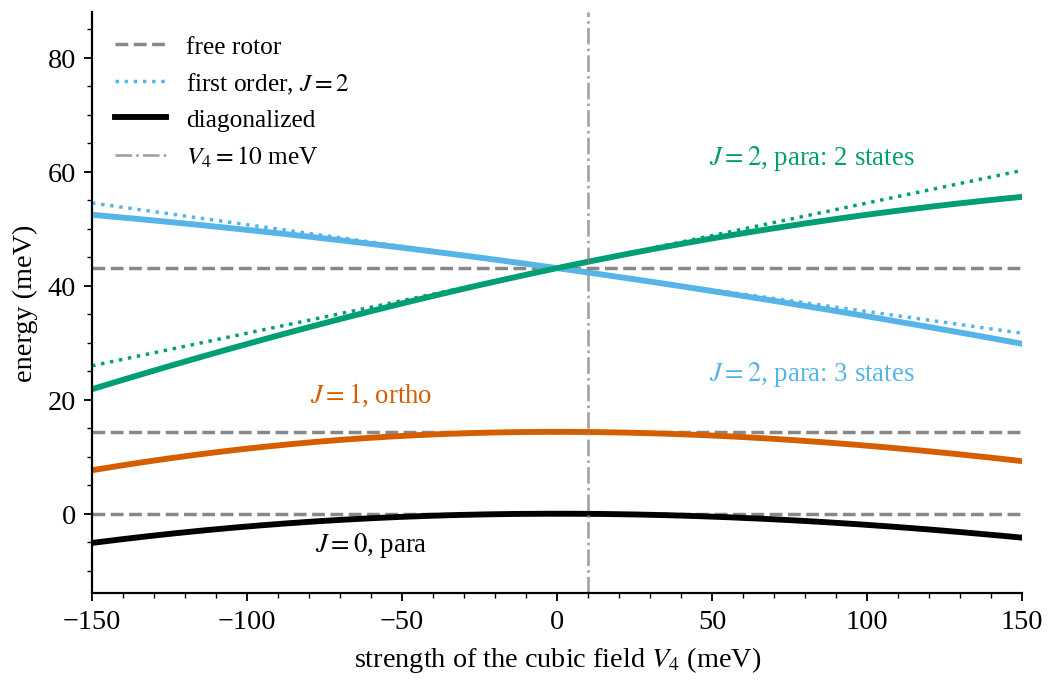

A hydrogen molecule rotates in a silicon cage. In this model its centre is fixed, $J$ labels its rotation, and $V_4$ sets how strongly the cage favours certain orientations.

**1. Close to $V_4=0$, which levels respond to a weak field?**

Compare the slopes there. Only $J=2$ has sloping curves. In the $J=0$ and $J=1$ states, the field's energy averages to zero over the orientations.

**2. At the right edge, how far is each dotted line from the upper dashed line? Why are the distances unequal?**

About 17 meV up and 11 meV down. Now count states: $2\times17\approx3\times11$. Together, the five $J=2$ states cover all directions evenly, and the field averages to zero over all directions, so their first-order shifts must cancel.

**3. Why do the solid $J=2$ curves bend below their dotted lines on both sides?**

The dotted lines keep the free-rotor states unchanged. The real field mixes in states of higher $J$. Each curve drawn is the lowest level of its symmetry, so mixing can only push it down, whatever the sign of $V_4$.

**4. Which spacing better reveals the field: black to orange, or blue to green?**

Blue to green. Black and orange sink together, hiding most of their shift. The $J=2$ spacing opens steadily, and which colour lies on top gives the sign of $V_4$. In a real cage, rattling also alters both spacings.